Dear colleague,

A scanned spot delivers its ions in short bursts. If damage grows as the square of the instantaneous flux, the bursts leave more damage than a steady beam of equal mean flux. For a Gaussian spot of standard deviation s that crosses a point at speed v once per period T, the ratio of the two damages is

E = vT / (2√π s).   (1)

It holds for a defect lifetime τ much shorter than s/v and for successive spots that do not overlap, vT ≫ s. Below I derive it twice and then apply it to your boron scanner.

THE MODEL AND ITS CONVENTIONS

Flux J(t) means ions per area and time at one fixed point of the silicon wafer. A bar or angle brackets denote the average over one period, so J̄ = ⟨J⟩. Each ion releases g mobile defects. Their areal density n decays by dynamic annealing with lifetime τ, and stable damage D forms when two mobile defects meet:

dn/dt = gJ − n/τ,   dD/dt = κn².   (2)

The premises are that g, τ and κ stay constant and are the same in both exposures, that pairing removes too few defects to alter the first equation, and that damage once formed stays. The exposure lasts many periods and many lifetimes, so the start-up transient drops out of the averages.

A steady beam of flux J̄ gives n = gτJ̄ and the damage rate βJ̄², with β = κg²τ². The enhancement is therefore

E = ⟨n²⟩ / (gτJ̄)².   (3)

One crossing at t = 0 produces the pulse

p(t) = J₀ exp[−v²t²/(2s²)].

If the spot centre passes the point at a sideways distance y, a circular Gaussian spot merely multiplies J₀ by exp[−y²/(2s²)]. This factor is the same for every crossing when the wafer is at rest in the slow direction, and it cancels in E.

FIRST DERIVATION: FOLLOW THE FLUX IN TIME

The solution of the first equation in (2) is the flux history weighted by survival. With x = vt/s and r = vτ/s, a single pulse gives

n = gτJ₀ ∫₀^∞ exp(−w) exp[−(x − rw)²/2] dw.

For r → 0 at fixed x the integral tends to exp(−x²/2). Hence n = gτJ, and the damage rate at each instant is βJ². This is the quadratic law in the instantaneous flux.

Now let the pulse repeat:

J(t) = Σ_j p(t − jT), with j running over all integers.

Averaging this sum over one period is the same as integrating a single pulse over all time and dividing by T. Thus

J̄ = (1/T) ∫ p(t) dt = J₀ √(2π) s/(vT).   (4)

The square J² contains products of pulses separated by kT. For each integer k, completing the square in the exponent gives

(1/T) ∫ p(t) p(t − kT) dt = J₀² [√π s/(vT)] exp[−k²v²T²/(4s²)].

The term k = 0 is a pulse multiplied by itself, and the other terms are overlaps. Summing over k and dividing by J̄² from (4), we obtain the prefactor

[√π s/(vT)] · [v²T²/(2πs²)] = vT/(2√π s),

and therefore

E = [vT/(2√π s)] {1 + 2 Σ_{k≥1} exp[−k²v²T²/(4s²)]}.   (5)

When vT/s grows without bound, every overlap term vanishes and the brace tends to 1. What remains is (1).

SECOND DERIVATION: ADD UP THE HARMONICS

This route keeps τ finite, averages first and takes the limits last. Write the periodic flux as a Fourier series,

J(t) = Σ_m J_m exp(iω_m t),   ω_m = 2πm/T,

where m runs over all integers. The Fourier transform of a Gaussian is a Gaussian, so

J_m = J̄ exp(−m²a²/2),   a = 2πs/(vT).

The term m = 0 is the steady beam, and the other terms describe the bursts.

The first equation in (2) is linear and acts on each harmonic separately. Inserting n_m exp(iω_m t) gives

n_m = gτJ_m / (1 + iω_mτ).

Since ω_mτ = mar, Parseval's theorem turns (3) into

E = Σ_m exp(−m²a²) / (1 + r²m²a²).   (6)

The term m = 0 equals 1 and all others are positive, so in this model bursts raise the damage for every finite lifetime.

To evaluate the sum for well-separated crossings, define

φ(u) = exp(−u²)/(1 + r²u²).

This function is even, falls for u > 0 and has φ(0) = 1. Comparing the sum with the area under the curve, strip by strip of width a, gives

| a Σ_m φ(ma) − ∫ φ(u) du | ≤ a,

where the integral runs over all u. After division by a, E differs from (1/a)∫φ du by at most 1, while 1/a itself grows in proportion to vT/s. With √π/a = vT/(2√π s), the leading result for vT ≫ s is

E = [vT/(2√π s)] G(r),   G(r) = (1/√π) ∫ exp(−u²)/(1 + r²u²) du.   (7)

The factor G contains the whole effect of the lifetime at this order. From 1 − r²u² ≤ 1/(1 + r²u²) ≤ 1, and from the mean of u² under the weight exp(−u²)/√π, which is 1/2, it follows that

1 − r²/2 ≤ G(r) ≤ 1.   (8)

For r → 0 the factor tends to 1, and (7) becomes (1).

YOUR SCANNER

Take a triangular scan of constant speed across a 300 mm wafer. I assume an overscan of 30 mm on each side, a spot with s = 15 mm and a scan frequency f = 1000 full cycles per second. These are parameters of a model scanner. The sweep width is W = 360 mm.

Each full cycle covers the width twice, so v = 2Wf = 720 m/s. The wafer centre is crossed at equal intervals T = 1/(2f) = 5.00 × 10⁻⁴ s. I apply the pulse train at this centre point and continue each Gaussian pulse beyond the turn of the beam. The product vT equals W, and (1) becomes

E = W/(2√π s) = 6.77.

At equal dose and equal mean flux, the model's scanned beam thus leaves 6.77 times the damage of the steady beam. The peak flux is larger than the mean by the factor J₀/J̄ = vT/(√(2π) s) = 9.57, which is √2 E.

The overlap condition can be read from (5). Here vT/s = 24, and the first overlap term, 2 exp[−v²T²/(4s²)], is 5.8 × 10⁻⁶³.

For the lifetime condition, the time to compare with is s/v = 2.08 × 10⁻⁵ s. The harmonic sum (6) gives, for three assumed lifetimes:

τ = 10⁻⁶ s:  r = 0.0480,  E = 6.76
τ = 5 × 10⁻⁶ s:  r = 0.240,  E = 6.59
τ = 2 × 10⁻⁵ s:  r = 0.960,  E = 5.21

For the shortest lifetime, (8) limits the reduction of the leading result to at most 0.115 percent.

The enhancement E from the harmonic sum (6) is plotted against the defect lifetime τ for the model scanner, with s = 15 mm, W = 360 mm and f = 1000 cycles per second held fixed. It stays close to the short-lifetime limit (1) while τ is much shorter than s/v, is already clearly lower at τ = s/v, and approaches the steady-beam value 1 for the longest lifetimes shown.

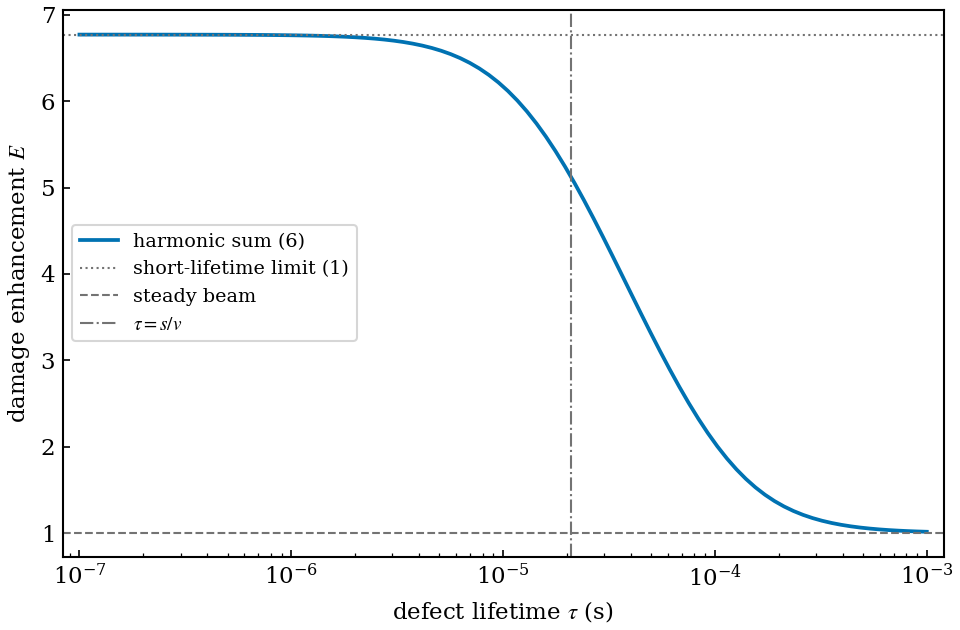

Two consequences bear on how you set the machine.

First, the scan frequency cancels from (1) at fixed W and s. A faster scan shortens each burst, but it also shortens the wait between bursts by the same factor. Frequency enters through r = 2Wfτ/s. Since G falls as r rises, a faster scan reduces the enhancement (7) through the finite defect lifetime. A wider spot at fixed W lowers E in the short-lifetime limit in proportion to 1/s.

Second, you can compensate for the bursts with beam current. For a dose Φ, the steady beam leaves the damage βJ̄Φ and the scanned beam leaves βEJ̄Φ. If you keep the scan and the dose but reduce the scanned beam's mean flux to J̄/E, its damage equals that of the steady beam at J̄. The exposure then takes E times as long, a factor of 6.77 for the model scanner in the short-lifetime limit.

WHAT EACH ROUTE ASSUMES

Both routes assume the rate equations (2) with constant coefficients, a Gaussian spot, constant speed, identical crossings at equal intervals, and an exposure long enough for periodic averages. Both compare beams of equal mean flux, hence of equal dose in equal time.

The first route assumes τ ≪ s/v at the outset. It replaces n by gτJ before averaging, so that damage depends on the flux at the same instant. If you take the quadratic law dD/dt = βJ² as your starting point, this route needs no model of the defects at all. It treats overlap in full through (5), and separation of the spots, vT ≫ s, enters at the last step.

The second route needs the linear balance for n, because it solves that balance harmonic by harmonic. It does not need a short lifetime to reach (6), nor separated spots. Separation enters when the sum becomes an integral, and τ ≪ s/v enters when G is set to 1. In return, it bounds the error of the short-lifetime limit through (8), which the first route leaves open.